# Fine-structure transitions as a Nikitin exponential model

An atom in a $^2P$ term has two fine-structure levels, $J=1/2$ and $J=3/2$. Far from a collision partner, the spin-orbit interaction couples the orbital angular momentum to the spin. Close to the partner, the electrostatic interaction ties the orbital angular momentum to the collision axis. The electronic eigenstates rotate as one coupling scheme gives way to the other, and nuclear motion through this region causes transitions between the levels. When the electrostatic splitting varies exponentially with distance, the transition probability follows in closed form.

## Premises

1. **Electronic space.** The atom has $L=1$ and $S=1/2$, with angular momenta measured in units of $\hbar$. The partner is a structureless, spherical, closed-shell particle at distance $R$. The electronic space is spanned by the six states $|M_L,M_S\rangle$, quantised along the line joining the two particles, with Condon–Shortley phases. These states are taken to be independent of $R$, so that no derivative coupling acts among them.

2. **Spin-orbit coupling.** The term is inverted, and its splitting $\Delta>0$ is independent of $R$:
$$
H_{\rm so}=-\tfrac23\,\Delta\;\mathbf L\cdot\mathbf S .
$$
Since $\mathbf L\cdot\mathbf S=\tfrac12[J(J+1)-\tfrac{11}{4}]$ equals $\tfrac12$ for $J=3/2$ and $-1$ for $J=1/2$, the $J=3/2$ level lies at $-\Delta/3$ and the $J=1/2$ level at $+2\Delta/3$.

3. **Electrostatic interaction.** The interaction is spin-free and axially symmetric, with the value $V_\Sigma(R)$ for $M_L=0$ and $V_\Pi(R)$ for $M_L=\pm1$. The difference is a single exponential with $\alpha>0$,
$$
X(R)\equiv V_\Pi-V_\Sigma=\sigma\,\Delta\,e^{-\alpha(R-R_c)},\qquad \sigma=\pm1 . \tag{1}
$$
The prefactor is expressed through the distance $R_c$ at which $|X|=\Delta$. The sign $\sigma=+1$ means that $\Sigma$ is lower, and $\sigma=-1$ that $\Pi$ is lower.

4. **Nuclear motion.** The collision is head-on and follows the prescribed classical path $R(t)=R_0+v|t|$. The speed $v$ is constant and is affected neither by the potentials nor by a change of electronic state. The axis does not rotate, so there is no Coriolis coupling.

5. **Deep turning point.** At the turning point $R_0$, both $|X|\gg\Delta$ and $|X|\gg\hbar\alpha v$. Probabilities for one passage are evaluated in the limit $|X(R_0)|\to\infty$ at fixed $\Delta$ and $v$.

## Reduction to two states

Write
$$
\mathbf L\cdot\mathbf S=L_zS_z+\tfrac12\,(L_+S_-+L_-S_+).
$$
Each term conserves $\Omega=M_L+M_S$, and so does the electrostatic interaction. Because the axis is fixed, $\Omega$ is conserved throughout the collision. The states with $\Omega=\pm3/2$ form one-dimensional blocks of energy $V_\Pi-\Delta/3$. An atom that starts in $J=1/2$ has $\Omega=\pm1/2$ and cannot reach them.

The $\Omega=1/2$ block is spanned by
$$
|\Sigma\rangle=|0,\tfrac12\rangle,\qquad |\Pi\rangle=|1,-\tfrac12\rangle .
$$
The operator $L_zS_z$ has the values $0$ and $-\tfrac12$ in these states. From $L_+|M_L=0\rangle=\sqrt2\,|M_L=1\rangle$ we get $\langle\Pi|\mathbf L\cdot\mathbf S|\Sigma\rangle=1/\sqrt2$. In the basis $(\Sigma,\Pi)$ the Hamiltonian is therefore
$$
H=\begin{pmatrix}V_\Sigma&-\frac{\sqrt2}{3}\Delta\\[2pt]-\frac{\sqrt2}{3}\Delta&V_\Pi+\frac13\Delta\end{pmatrix}. \tag{2}
$$
The states $|0,-\tfrac12\rangle$ and $|-1,\tfrac12\rangle$ give the same matrix for $\Omega=-1/2$. All probabilities below thus hold for either sign of $\Omega$, and hence for an unpolarised atom.

At infinite separation $X=0$, and the eigenvectors of (2) are the atomic states
$$
\begin{aligned}
|a\rangle&\equiv|J=\tfrac12\rangle=-\sqrt{\tfrac13}\,|\Sigma\rangle+\sqrt{\tfrac23}\,|\Pi\rangle,\\
|b\rangle&\equiv|J=\tfrac32\rangle=\sqrt{\tfrac23}\,|\Sigma\rangle+\sqrt{\tfrac13}\,|\Pi\rangle .
\end{aligned} \tag{3}
$$
Within the block, the electrostatic interaction is $V_\Sigma+X|\Pi\rangle\langle\Pi|$. By (3), the projector $|\Pi\rangle\langle\Pi|$ has the diagonal elements $2/3$ and $1/3$ and the off-diagonal element $\sqrt2/3$ in the basis $(a,b)$. The spin-orbit operator is diagonal there, with elements $2\Delta/3$ and $-\Delta/3$. In the basis $(a,b)$, then,
$$
H=\left(V_\Sigma+\tfrac23\Delta\right)\mathbb 1+
\begin{pmatrix}\frac23X&\frac{\sqrt2}{3}X\\[2pt]\frac{\sqrt2}{3}X&\frac13X-\Delta\end{pmatrix}. \tag{4}
$$
The first term multiplies the wave function by a common time-dependent phase. It drops out of every probability on the prescribed path, so the form of $V_\Sigma(R)$ need not be specified.

Nikitin's exponential model is the two-level problem defined by
$$
H_{aa}-H_{bb}=\Delta-B\cos\vartheta\;e^{-\alpha R},\qquad
2|H_{ab}|=B\sin\vartheta\;e^{-\alpha R},
$$
with constants $B>0$ and $0<\vartheta<\pi$. Equation (4) gives $H_{aa}-H_{bb}=\Delta+X/3$ and $2H_{ab}=2\sqrt2\,X/3$. Since $(1/3)^2+(2\sqrt2/3)^2=1$, it has this form with
$$
B=\Delta\,e^{\alpha R_c},\qquad \cos\vartheta=-\frac{\sigma}{3}. \tag{5}
$$
The model angle $\vartheta$ is thus fixed by angular-momentum algebra and the sign of $X$. It does not depend on the strength or range of the interaction.

## Adiabatic states and their coupling

The eigenvalues of the block are
$$
E_{2,1}=\tfrac12(V_\Sigma+V_\Pi)+\tfrac16\Delta\pm\tfrac12G ,
$$
where 2 labels the upper state and 1 the lower. The gap follows from $G^2=(H_{aa}-H_{bb})^2+4H_{ab}^2$:
$$
G=\sqrt{\left(\Delta+\tfrac13X\right)^2+\tfrac89X^2}
=\sqrt{X^2+\tfrac23X\Delta+\Delta^2}. \tag{6}
$$
Completing the square gives $G^2=(X+\Delta/3)^2+8\Delta^2/9$. When $\Sigma$ is lower, the gap therefore grows monotonically from $\Delta$ as the particles approach. When $\Pi$ is lower, it first narrows to $2\sqrt2\,\Delta/3$, reached at $X=-\Delta/3$, and then grows.

Write the eigenvectors in terms of a mixing angle $\chi$,
$$
|2\rangle=\cos\chi\,|a\rangle+\sin\chi\,|b\rangle,\qquad
|1\rangle=-\sin\chi\,|a\rangle+\cos\chi\,|b\rangle .
$$
They diagonalise (4), with $|2\rangle$ the upper state, when
$$
\cos2\chi=\frac{\Delta+X/3}{G},\qquad \sin2\chi=\frac{2\sqrt2\,X}{3G}. \tag{7}
$$
We choose the continuous branch with $\chi=0$ at infinite separation. For $|X|\gg\Delta$ we have $G\to|X|$, so $\cos2\chi\to\sigma/3$, while $\sin2\chi$ has the sign $\sigma$. The total rotation is
$$
\chi_\infty=\frac{\sigma}{2}\arccos\frac{\sigma}{3}=\sigma\,\frac{\pi-\vartheta}{2}. \tag{8}
$$
The two cases are as follows.

- **$\Sigma$ lower.** Here $\sin^2\chi_\infty=1/3$, and the states turn by 35.3°. By (3), the upper state goes from $|a\rangle$ to $|\Pi\rangle$.
- **$\Pi$ lower.** Here $\sin^2\chi_\infty=2/3$, and the states turn by 54.7° in the opposite sense. The upper state goes from $|a\rangle$ to $-|\Sigma\rangle$.

The non-adiabatic coupling is $\langle1|\,d/dR\,|2\rangle=d\chi/dR$. Differentiating $\tan2\chi=2\sqrt2\,X/(3\Delta+X)$ gives $d\chi/dX=\sqrt2\,\Delta/(3G^2)$. With $dX/dR=-\alpha X$ and (1), this becomes
$$
\frac{d\chi}{dR}=-\frac{\sqrt2\,\alpha X\Delta}{3G^2}
=-\frac{\sigma\alpha}{\sqrt2\,\left[\,3\cosh\alpha(R-R_c)+\sigma\,\right]}. \tag{9}
$$
The coupling is a peak centred on $R_c$, with a width of order $1/\alpha$ and exponentially decaying wings. Its height is $\alpha/(4\sqrt2)$ when $\Sigma$ is lower and twice that when $\Pi$ is lower.

Inserting $|\Psi\rangle=A_1|1\rangle+A_2|2\rangle$ into the time-dependent Schrödinger equation gives
$$
i\hbar\dot A_1=E_1A_1-i\hbar\dot\chi A_2,\qquad
i\hbar\dot A_2=E_2A_2+i\hbar\dot\chi A_1 .
$$
The Born–Oppenheimer approximation consists in dropping the terms in $\dot\chi$. Near $R_c$ these terms are of order $\hbar\alpha v$, whereas the gap is of order $\Delta$. Their competition is measured by the Massey parameter
$$
\xi=\frac{\Delta}{\hbar\alpha v}. \tag{10}
$$

## Solution for one passage

Consider the inward leg, $t<0$, and write $|\Psi\rangle=a\,|a\rangle+b\,|b\rangle$ after removing the common phase in (4). Introduce the variable
$$
y=\frac{X}{\hbar\alpha v}.
$$
It starts from zero at $t\to-\infty$ and keeps the sign $\sigma$. Since $R=R_0-vt$ on this leg, $dy/dt=\alpha v\,y$. With a prime for $d/dy$, the Schrödinger equation reads
$$
\begin{aligned}
i\,y\,a'&=\tfrac23\,y\,a+\tfrac{\sqrt2}{3}\,y\,b,\\
i\,y\,b'&=\tfrac{\sqrt2}{3}\,y\,a+\left(\tfrac13y-\xi\right)b .
\end{aligned} \tag{11}
$$
The atom starts in $J=1/2$, so $a\to1$ and $b\to0$ as $y\to0$.

The first equation gives
$$
b=\frac{3}{\sqrt2}\left(i\,a'-\tfrac23\,a\right). \tag{12}
$$
Substituting this into the second and multiplying by $\sqrt2/3$, we find
$$
-y\,a''-\tfrac23\,i\,y\,a'=\tfrac29\,y\,a+\left(\tfrac13y-\xi\right)\left(i\,a'-\tfrac23\,a\right).
$$
The terms proportional to $y\,a$ cancel, which leaves
$$
y\,a''+i\,(y-\xi)\,a'+\tfrac23\,\xi\,a=0 .
$$
The substitution $z=-iy$ turns this into Kummer's equation,
$$
z\,\frac{d^2a}{dz^2}+(q-z)\,\frac{da}{dz}-p\,a=0,\qquad
p=-\tfrac23\,i\xi,\quad q=-i\xi . \tag{13}
$$
Its solution regular at the origin is the confluent hypergeometric function
$$
M(p,q,z)=\sum_{n=0}^\infty\frac{(p)_n}{(q)_n}\,\frac{z^n}{n!},
$$
where $(p)_n=p(p+1)\cdots(p+n-1)$ and $(p)_0=1$. Because $p/q=2/3$, this solution begins as $1-\tfrac23iy$, and (12) gives $b\to0$. The second solution begins as $z^{1-q}$. For it $a\to0$, while $b\propto|y|^{i\xi}$ keeps a finite modulus, so it describes an atom starting in $J=3/2$. The initial condition therefore selects
$$
a=M(p,q,z).
$$

At small $R$ the adiabatic states are $|\Sigma\rangle$ and $|\Pi\rangle$, so we need the amplitudes in that basis. From (3), $c_\Pi=\sqrt{2/3}\,a+\sqrt{1/3}\,b$, and the first of equations (11) states that $da/dz=i\,a'=\sqrt{2/3}\,c_\Pi$. Combining this with $a=-\sqrt{1/3}\,c_\Sigma+\sqrt{2/3}\,c_\Pi$ gives $c_\Sigma=-\sqrt3\,(a-da/dz)$. Comparison of series coefficients establishes the relations
$$
\frac{dM}{dz}=\frac pq\,M(p+1,q+1,z),\qquad
M-\frac{dM}{dz}=\frac{q-p}{q}\,M(p,q+1,z).
$$
The amplitudes at any point of the inward leg are therefore
$$
c_\Sigma=-\sqrt{\tfrac13}\;M(p,q+1,z),\qquad
c_\Pi=\sqrt{\tfrac23}\;M(p+1,q+1,z). \tag{14}
$$

## The transition probability

Premise 5 calls for the limit $|y|\to\infty$. For fixed parameters $m$ and $n$, and $z$ large on the imaginary axis, Kummer's function has the asymptotic form
$$
M(m,n,z)\sim\frac{\Gamma(n)}{\Gamma(n-m)}\,(-z)^{-m}+\frac{\Gamma(n)}{\Gamma(m)}\,e^{z}z^{m-n}.
$$
The powers take their principal values, and each term carries relative corrections of order $1/|z|$. Since $p$, $q$ and $z$ are imaginary, the second term falls off as $1/|y|$ in $c_\Sigma$, and the first term does so in $c_\Pi$. What survives is
$$
\begin{aligned}
c_\Sigma&\sim-\sqrt{\tfrac13}\;\frac{\Gamma(1-i\xi)}{\Gamma(1-i\xi/3)}\,(iy)^{2i\xi/3},\\
c_\Pi&\sim\sqrt{\tfrac23}\;\frac{\Gamma(1-i\xi)}{\Gamma(1-2i\xi/3)}\,e^{-iy}\,(-iy)^{i\xi/3}.
\end{aligned} \tag{15}
$$
The sign of the interaction enters through $\arg(\pm iy)=\pm\sigma\pi/2$, which gives
$$
\left|(iy)^{2i\xi/3}\right|^2=e^{-2\pi\sigma\xi/3},\qquad
\left|(-iy)^{i\xi/3}\right|^2=e^{\pi\sigma\xi/3}.
$$
For real $x$, $|\Gamma(1+ix)|^2=\pi x/\sinh\pi x$. The ratios of the arguments cancel the prefactors $1/3$ and $2/3$, and we obtain
$$
|c_\Sigma|^2=e^{-2\pi\sigma\xi/3}\,\frac{\sinh(\pi\xi/3)}{\sinh\pi\xi},\qquad
|c_\Pi|^2=e^{\pi\sigma\xi/3}\,\frac{\sinh(2\pi\xi/3)}{\sinh\pi\xi}. \tag{16}
$$
Writing out the hyperbolic sines shows that the two populations sum to one for either sign.

The atom starts on the upper adiabatic curve, so a non-adiabatic transition has occurred if it ends on the lower one. We label the probability by the state that is lower: $P_\Sigma$ is $|c_\Sigma|^2$ for $\sigma=+1$, and $P_\Pi$ is $|c_\Pi|^2$ for $\sigma=-1$. Define
$$
w=e^{-2\pi\xi/3}.
$$
Then (16) gives $P_\Sigma=w^2(1-w)/(1-w^3)$ and $P_\Pi=w(1-w^2)/(1-w^3)$. Cancelling the factor $1-w$ yields the probabilities for one passage,
$$
\boxed{\;P_\Sigma=\frac{w^2}{1+w+w^2},\qquad P_\Pi=\frac{w\,(1+w)}{1+w+w^2}\;} \tag{17}
$$
They do not contain $R_c$, because a change in the strength of an exponential interaction shifts the transition region without changing its shape.

**Sudden limit.** For $\xi\to0$ we have $w\to1$, so $P_\Sigma\to1/3$ and $P_\Pi\to2/3$. These are the values of $\sin^2\chi_\infty$. The wave function remains $|a\rangle$ while the eigenstates turn, and the probability is its squared projection on the lower state.

**Adiabatic limit.** For $\xi\gg1$ we have $w\ll1$, and
$$
\boxed{\;P_\Sigma\simeq\exp\!\left(-\frac{4\pi\Delta}{3\hbar\alpha v}\right),\qquad
P_\Pi\simeq\exp\!\left(-\frac{2\pi\Delta}{3\hbar\alpha v}\right)\;} \tag{18}
$$
By (17), the first expression exceeds $P_\Sigma$ by the factor $1+w+w^2$, and the second exceeds $P_\Pi$ by the factor $1+w^2/(1+w)$.

The transition probability for one passage, (17), is plotted on a logarithmic scale against $\xi$ for both signs of $X$, together with the adiabatic forms (18). The exact curves start at the sudden values $1/3$ and $2/3$ and approach the straight lines of (18) from below, the line for $\Sigma$ lower being twice as steep. The adiabatic form becomes accurate sooner when $\Pi$ is lower: at $\xi=1$ it exceeds $P_\Pi$ by 1.4 percent, whereas its counterpart exceeds $P_\Sigma$ by 14 percent.

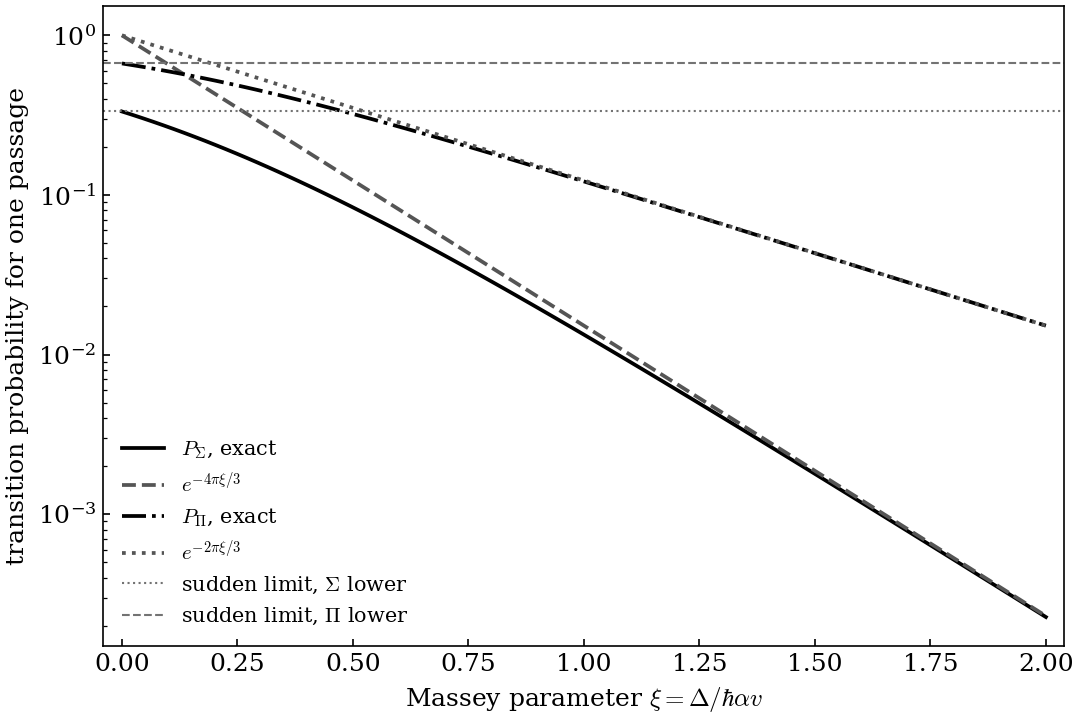

## The exponents and the complex degeneracy

The two exponents in (18) can be expressed through the gap alone. Put $\tau=-\alpha(R-R_c)$, so that $dt=d\tau/(\alpha v)$ on the inward leg. Equations (1), (5) and (6) give
$$
G^2=\Delta^2\left(e^{2\tau}-2\cos\vartheta\;e^{\tau}+1\right).
$$
The gap has no zero for real $\tau$. Its zeros nearest the real axis lie at $\tau=\pm i\vartheta$. Along the segment $\tau=i\varphi$, with $0\le\varphi\le\vartheta$,
$$
G=\Delta\,e^{i\varphi/2}\sqrt{2(\cos\varphi-\cos\vartheta)} .
$$
With $s=\sin(\varphi/2)$ and $s_0=\sin(\vartheta/2)$, we have $\cos\varphi-\cos\vartheta=2(s_0^2-s^2)$ and $\cos(\varphi/2)\,d\varphi=2\,ds$. The phase integral from the real axis to the degeneracy then satisfies
$$
\frac2\hbar\,\mathrm{Im}\!\int G\,dt
=8\xi\int_0^{s_0}\!\sqrt{s_0^2-s^2}\;ds
=2\pi\xi\,s_0^2=\pi\xi\,(1-\cos\vartheta). \tag{19}
$$
For $\cos\vartheta=-1/3$ this is $4\pi\xi/3$, and for $\cos\vartheta=+1/3$ it is $2\pi\xi/3$. Both limits in (18) are thus the exponential of minus the quantity (19). By (8), that quantity also equals $2\pi\xi\cos^2\chi_\infty$. The case with the larger rotation has its degeneracy closer to the real axis, and its exponent is half as large.

## The complete collision

A collision crosses the transition region twice. Let $U$ be the propagator of the inward leg, with columns labelled by the initial states $(a,b)$ and rows by the states $(\Sigma,\Pi)$ at the turning point. Its first column is (14), evaluated at $y_0=X(R_0)/(\hbar\alpha v)$. Unitarity fixes the second column up to a phase $\gamma$:
$$
U=\begin{pmatrix}c_\Sigma&-e^{i\gamma}c_\Pi^*\\ c_\Pi&e^{i\gamma}c_\Sigma^*\end{pmatrix}.
$$
The Hamiltonian is real and symmetric, so the propagator of each infinitesimal time step is a symmetric matrix. The outward leg consists of the same steps in reverse order, and the change of basis (3) is real and orthogonal. The outward propagator is therefore the transpose $U^{\mathsf T}$. The amplitude for $J=1/2\to3/2$ is
$$
(U^{\mathsf T}U)_{ba}=e^{i\gamma}\left(c_\Pi c_\Sigma^*-c_\Sigma c_\Pi^*\right)
=2i\,e^{i\gamma}\,\mathrm{Im}\,(c_\Pi c_\Sigma^*).
$$
One of $|c_\Sigma|^2$ and $|c_\Pi|^2$ is the single-passage probability $P$, and the other is $1-P$. The quenching probability is consequently
$$
Q=4P(1-P)\sin^2\Phi,\qquad \Phi=\arg\frac{c_\Pi}{c_\Sigma}. \tag{20}
$$
Equation (15) gives $\Phi=-y_0-\tfrac13\xi\ln|y_0|$ plus a term independent of $y_0$. The oscillation is the interference of two paths, with the transition made on the way in or on the way out.

As a last premise, let the collisions sample a spread of $y_0$ wide enough that $\Phi$ is uniformly distributed modulo $\pi$. Then $\sin^2\Phi$ averages to $1/2$, so that $\bar Q=2P(1-P)$. With (17),
$$
\bar Q_\Sigma=\frac{2w^2(1+w)}{(1+w+w^2)^2},\qquad
\bar Q_\Pi=\frac{2w\,(1+w)}{(1+w+w^2)^2}. \tag{21}
$$
At every speed $\bar Q_\Sigma=w\,\bar Q_\Pi$, so quenching is less probable when $\Sigma$ is lower. Both probabilities tend to $4/9$ in the sudden limit and to twice the expressions (18) in the adiabatic limit.

## Illustration: a model of Cl($^2P_{1/2}$) + H₂ and D₂

The $3p^5$ shell of chlorine is more than half filled, so by Hund's third rule its $^2P$ term is inverted. We represent the molecule by the spherical partner of premise 1, without rotation, vibration or reaction. The model has an assumed splitting $\Delta$ of 110 meV and an assumed range parameter $\alpha$ of 2 Å⁻¹, the same for both isotopic partners. Both signs of $X$ are treated. The numbers that follow are properties of this model.

The masses are taken as 35 amu for Cl, 2 amu for H₂ and 4 amu for D₂. The reduced masses $\mu$ are then 1.89 amu and 3.59 amu. For a collision energy $E$ we set the speed of the path to $v=\sqrt{2E/\mu}$, which gives
$$
\xi=\frac{\Delta}{\hbar\alpha}\sqrt{\frac{\mu}{2E}} .
$$
At equal energy, $\xi$ is larger for D₂ than for H₂ by the factor 1.38. Equations (17) and (18) give the following probabilities for one passage.

| Partner | $E$ (eV) | $v$ (m/s) | $\xi$ | $P_\Sigma$ | $e^{-4\pi\xi/3}$ | $P_\Pi$ | $e^{-2\pi\xi/3}$ |
|---|---|---|---|---|---|---|---|
| H₂ | 0.5 | 7140 | 1.17 | 0.00680 | 0.00744 | 0.0857 | 0.0862 |
| D₂ | 0.5 | 5180 | 1.61 | 0.00113 | 0.00117 | 0.0342 | 0.0342 |
| H₂ | 2 | 1.43 × 10⁴ | 0.585 | 0.0625 | 0.0862 | 0.275 | 0.294 |
| D₂ | 2 | 1.04 × 10⁴ | 0.806 | 0.0280 | 0.0342 | 0.180 | 0.185 |

For H₂ the adiabatic limit exceeds $P_\Sigma$ by 9.4 percent at the lower energy and by 38 percent at the higher one. The phase-averaged quenching probabilities (21) and their isotope ratios are:

| Lower state | $E$ (eV) | $\bar Q$ for H₂ | $\bar Q$ for D₂ | Ratio H₂/D₂ |
|---|---|---|---|---|
| $\Sigma$ | 0.5 | 0.0135 | 0.00226 | 5.99 |
| $\Sigma$ | 2 | 0.117 | 0.0545 | 2.15 |
| $\Pi$ | 0.5 | 0.157 | 0.0660 | 2.37 |
| $\Pi$ | 2 | 0.399 | 0.295 | 1.35 |

In each row H₂ quenches more effectively than D₂. The two partners share the same electronic Hamiltonian, so the difference arises from the greater speed of the lighter one. In the adiabatic limit, (18) gives the ratio as
$$
\frac{\bar Q(\mathrm{H_2})}{\bar Q(\mathrm{D_2})}\simeq
\exp\!\left[\pi\left(1+\frac{\sigma}{3}\right)\left(\xi_{\mathrm{D_2}}-\xi_{\mathrm{H_2}}\right)\right],
$$
so that the ratio with $\Sigma$ lower is the square of the ratio with $\Pi$ lower. At 0.5 eV this limiting form gives 6.36 and 2.52, against 5.99 and 2.37 from (21). At 2 eV the Massey parameters are smaller, and both isotope ratios lie closer to their sudden-limit value of one.